# Global model of a nitrogen tube: peak density times full volume gives too low an ionisation frequency. By what factor?

**Question**

I am modelling the active section of a nitrogen remote-source tube. The section is long and axially uniform, so I work per unit length. My particle balance sets ionisation in the volume equal to loss at the wall:

$$\nu\,n_0\,\pi R^2=\Gamma_w\,2\pi R .$$

Here $n_0$ is the density on the axis and $\Gamma_w$ is the wall flux of the diffusion profile. A radial diffusion solution with the same transport data demands a higher ionisation frequency.

The conditions are:

- tube radius $R$ = 2 cm, pressure $p$ = 2 Torr, gas temperature $T_g$ = 400 K;
- ion mass $M$ = 28 amu (one species, N₂⁺), with the ions at the gas temperature;
- density on the axis $n_0$ = 10¹⁶ m⁻³.

The collision data are assumed parameters of a model gas:

- ion–neutral momentum-loss rate coefficient $k_{in}$ = 10⁻¹⁵ m³/s (assumed);
- ionisation rate coefficient $K(T_e)=K_0\,e^{-\varepsilon/T_e}$ with $K_0$ = 10⁻¹⁴ m³/s and $\varepsilon$ = 16 eV (both assumed).

I would like to know:

1. By what factor is my ionisation frequency too low, in this tube and in a plane slab of full width $l$ = 4 cm?
2. What are the two frequencies in the tube, at the electron temperature that the radial solution requires?
3. What happens if my model finds its own electron temperature?
4. How do I repair the balance?

---

**Answer**

Your wall flux belongs to a curved profile, while your volume term belongs to a flat one. Your ionisation frequency is therefore too low by the ratio of peak to mean density:

$$F=\frac{n_0}{\bar n}=\begin{cases}\pi/2 & \text{slab}\\[2pt] \chi/[2J_1(\chi)] & \text{long cylinder}\end{cases}$$

where $\chi$ = 2.405 is the first zero of $J_0$. The factors are 1.57 for the slab and 2.32 for the cylinder.

## Premises and conventions

The plasma is steady, quasineutral and unmagnetised. It has electrons and one species of positive ion, with common density $n$. Ionisation occurs at the rate $\nu n$ per unit volume, and diffusion to the wall is the sole loss. The temperatures $T_e$ and $T_i$ are uniform and are written as energies, so $T_i=k_BT_g$. In the diffusive limit used here, $n=0$ at the wall.

## The diffusion coefficient

Let the electrons be in Boltzmann equilibrium, so that electric force and pressure gradient balance:

$$eE=-T_e\,\frac{\nabla n}{n}.$$

For the ions, let friction with the gas balance the electric force and the ion pressure gradient. With $\nu_{in}=n_gk_{in}$,

$$M\nu_{in}\Gamma=enE-T_i\nabla n .$$

Inserting the field gives

$$\Gamma=-D_a\nabla n,\qquad D_a=\frac{T_e+T_i}{M\nu_{in}}=D_i\left(1+\frac{T_e}{T_i}\right),\qquad D_i=\frac{T_i}{M\nu_{in}} .$$

Since the temperatures and the gas density are uniform, so is $D_a$. The continuity equation $\nabla\cdot\Gamma=\nu n$ becomes

$$\nabla^2n+\frac{\nu}{D_a}\,n=0 .$$

## Why the error is peak over mean

Integrate the continuity equation over the volume $V$ and use the divergence theorem:

$$\oint\Gamma\cdot dA=\nu\int n\,dV=\nu\,\bar n\,V .$$

Your model has the same left-hand side but writes the right-hand side as $\nu_g n_0V$. Hence

$$\nu_g\,n_0V=\nu\,\bar n\,V\quad\Longrightarrow\quad \frac{\nu}{\nu_g}=\frac{n_0}{\bar n}=F .$$

A mean cannot exceed the peak, so $F\ge1$. The error is thus an underestimate.

## The long cylinder

The radial equation is

$$\frac1r\frac{d}{dr}\left(r\frac{dn}{dr}\right)+k^2n=0,\qquad k^2=\frac{\nu}{D_a}.$$

Its solution that is finite on the axis is $n=n_0J_0(kr)$. The density must be positive inside the tube and zero at $r=R$, so $kR$ is the first zero, $\chi$. The required frequency is

$$\nu=\frac{\chi^2D_a}{R^2}.$$

Since $J_0'(x)=-J_1(x)$, the flux at the wall is

$$\Gamma_w=-D_a\left.\frac{dn}{dr}\right|_R=\frac{D_an_0\,\chi J_1(\chi)}{R}.$$

Put this flux into your balance:

$$\nu_g=\frac{2\Gamma_w}{n_0R}=\frac{2\chi J_1(\chi)D_a}{R^2}.$$

The quotient is

$$F=\frac{\nu}{\nu_g}=\frac{\chi}{2J_1(\chi)} .$$

With $J_1(\chi)$ = 0.5191, this is 2.32.

The mean density gives the same result independently of the wall gradient. With $s=r/R$ and $\int xJ_0(x)\,dx=xJ_1(x)$,

$$\frac{\bar n}{n_0}=2\int_0^1 sJ_0(\chi s)\,ds=\frac{2J_1(\chi)}{\chi}=\frac1F .$$

The mean density is 0.432 of the density on the axis.

## The slab

Let the walls be at $x=\pm l/2$. The positive solution that vanishes there is

$$n=n_0\cos\frac{\pi x}{l},\qquad \nu=\frac{\pi^2D_a}{l^2}.$$

Each wall receives $\Gamma_w=\pi D_an_0/l$. Per unit wall area, your balance reads $\nu_gn_0l=2\Gamma_w$, so

$$\nu_g=\frac{2\pi D_a}{l^2},\qquad F=\frac{\nu}{\nu_g}=\frac{\pi}{2}.$$

Neither factor contains the pressure, the size or the collision data. These enter $\nu$ and $\nu_g$ in the same way and cancel when both are taken at the same $D_a$.

## Numbers for your tube

**Gas density.** The ideal-gas law gives

$$n_g=\frac{p}{k_BT_g},$$

which is 4.83 × 10²² m⁻³.

**Ion transport.** The momentum-loss frequency $\nu_{in}=n_gk_{in}$ is 4.83 × 10⁷ s⁻¹. The ion temperature $T_i=k_BT_g$ is 0.0345 eV. The ion diffusion coefficient $D_i=T_i/(M\nu_{in})$ is therefore 0.00246 m²/s.

**Electron temperature.** The ionisation that the gas supplies must equal the ionisation that the radial solution requires:

$$n_gK_0e^{-\varepsilon/T_e}=\frac{\chi^2D_i}{R^2}\left(1+\frac{T_e}{T_i}\right).$$

Both sides are frequencies. Taking the logarithm of their ratio gives

$$\ln\frac{n_gK_0R^2}{\chi^2D_i}-\frac{\varepsilon}{T_e}-\ln\left(1+\frac{T_e}{T_i}\right)=0 .$$

The derivative of the left-hand side with respect to $T_e$ is $\varepsilon/T_e^2-1/(T_e+T_i)$. It is positive for $0<T_e\le\varepsilon$, so there is at most one root in that interval. The root is $T_e$ = 1.25 eV.

**Frequencies.** At this temperature, $D_a=D_i(1+T_e/T_i)$ is 0.0916 m²/s. The table uses this same value for both geometries.

| Geometry | Required $\nu$ (s⁻¹) | Your $\nu_g$ (s⁻¹) | $\nu/\nu_g$ |
|---|---:|---:|---:|
| Tube, $R$ = 2 cm | 1320 | 572 | 2.32 |
| Slab, $l$ = 4 cm | 565 | 360 | 1.57 |

In the tube, your frequency lies 56.8 % below the required one. In the slab it lies 36.3 % below.

**Particle budget.** For your density on the axis, the wall loss per unit length of tube is

$$2\pi R\,\Gamma_w=2\pi D_an_0\,\chi J_1(\chi),$$

or 7.19 × 10¹⁵ m⁻¹ s⁻¹. Integrating the required ionisation rate over the actual profile gives

$$2\pi\nu n_0\int_0^RJ_0\!\left(\frac{\chi r}{R}\right)r\,dr,$$

or 7.19 × 10¹⁵ m⁻¹ s⁻¹. The two agree, as a steady state demands. Combining the required $\nu$ with a flat density $n_0$ would instead give 1.66 × 10¹⁶ m⁻¹ s⁻¹, which is larger by $F$. Your balance removes this surplus by lowering the frequency.

## If the model finds its own temperature

Now let your balance determine an electron temperature $T_e'$:

$$n_gK_0e^{-\varepsilon/T_e'}=\frac{2\chi J_1(\chi)D_i}{R^2}\left(1+\frac{T_e'}{T_i}\right).$$

Its solution is $T_e'$ = 1.17 eV, compared with 1.25 eV from the radial solution. The temperature is too low by 0.0826 eV, or 6.61 %.

Dividing the two temperature equations shows how the error enters:

$$\varepsilon\left(\frac1{T_e'}-\frac1{T_e}\right)=\ln F+\ln\frac{T_e+T_i}{T_e'+T_i}.$$

The factor $F$ appears in a logarithm, because the ionisation coefficient depends exponentially on $1/T_e$. For the assumed parameters, a large error in frequency therefore becomes a much smaller relative error in temperature.

The frequency supplied by the gas rises much more steeply with electron temperature than the two required frequencies, so its crossings with them, at $T_e'$ and $T_e$, lie close together. All three frequencies are plotted for your tube, with $R$ = 2 cm, $p$ = 2 Torr, $T_g$ = 400 K and the assumed collision data held fixed. At any one temperature, the two required frequencies differ by the factor $F$ = 2.32.

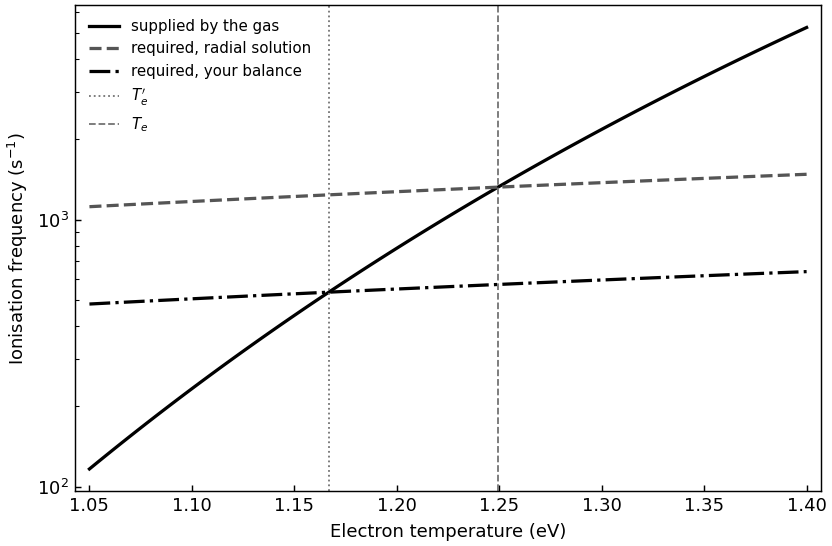

The ratio of the two frequencies also changes. A lower temperature reduces $D_a$, so your model now underestimates the loss coefficient as well:

$$\frac{\nu(T_e)}{\nu_g(T_e')}=F\,\frac{T_e+T_i}{T_e'+T_i}.$$

This ratio is 2.48, compared with 2.32 at equal temperature. The self-consistent frequency of your model is 535 s⁻¹.

## Repairing the balance

Choose one density as the variable of the model and express both terms through it.

**With the density on the axis**, keep your wall flux and reduce the volume:

$$\nu\,n_0\,\frac{\pi R^2}{F}=2\pi R\,\Gamma_w,\qquad \Gamma_w=\frac{D_an_0\,\chi J_1(\chi)}{R}.$$

The effective cross-section $\pi R^2/F$ is 5.43 cm², while the geometric one is 12.6 cm².

**With the mean density**, keep the full volume and rewrite the flux. Substituting $n_0=F\bar n$ gives

$$\nu\,\bar n\,\pi R^2=2\pi R\,\Gamma_w,\qquad \Gamma_w=\frac{\chi^2D_a\bar n}{2R}.$$

The Bessel function $J_1(\chi)$ has cancelled. Both forms return $\nu=\chi^2D_a/R^2$.

## Closed ends change the factor

The cylinder result rests on axial uniformity. Suppose instead that the section has length $L$, and that its end walls also impose $n=0$. With $z$ measured from the midplane,

$$n=n_0J_0\!\left(\frac{\chi r}{R}\right)\cos\frac{\pi z}{L},\qquad \nu=D_a\left(\frac{\chi^2}{R^2}+\frac{\pi^2}{L^2}\right).$$

The mean of the product is the product of the radial and axial means. If your balance now uses the total flux to all walls and the single peak density at the centre, its error is

$$F=\frac{\chi}{2J_1(\chi)}\,\frac{\pi}{2},$$

which is 3.64. This factor does not depend on $L$. As $L\to\infty$, the required $\nu$ tends to the long-cylinder value, but the axial cosine still lowers the mean density. The factor 2.32 therefore belongs to a balance per unit length that uses the local density on the axis. A balance over the whole closed section that uses the central peak needs 3.64.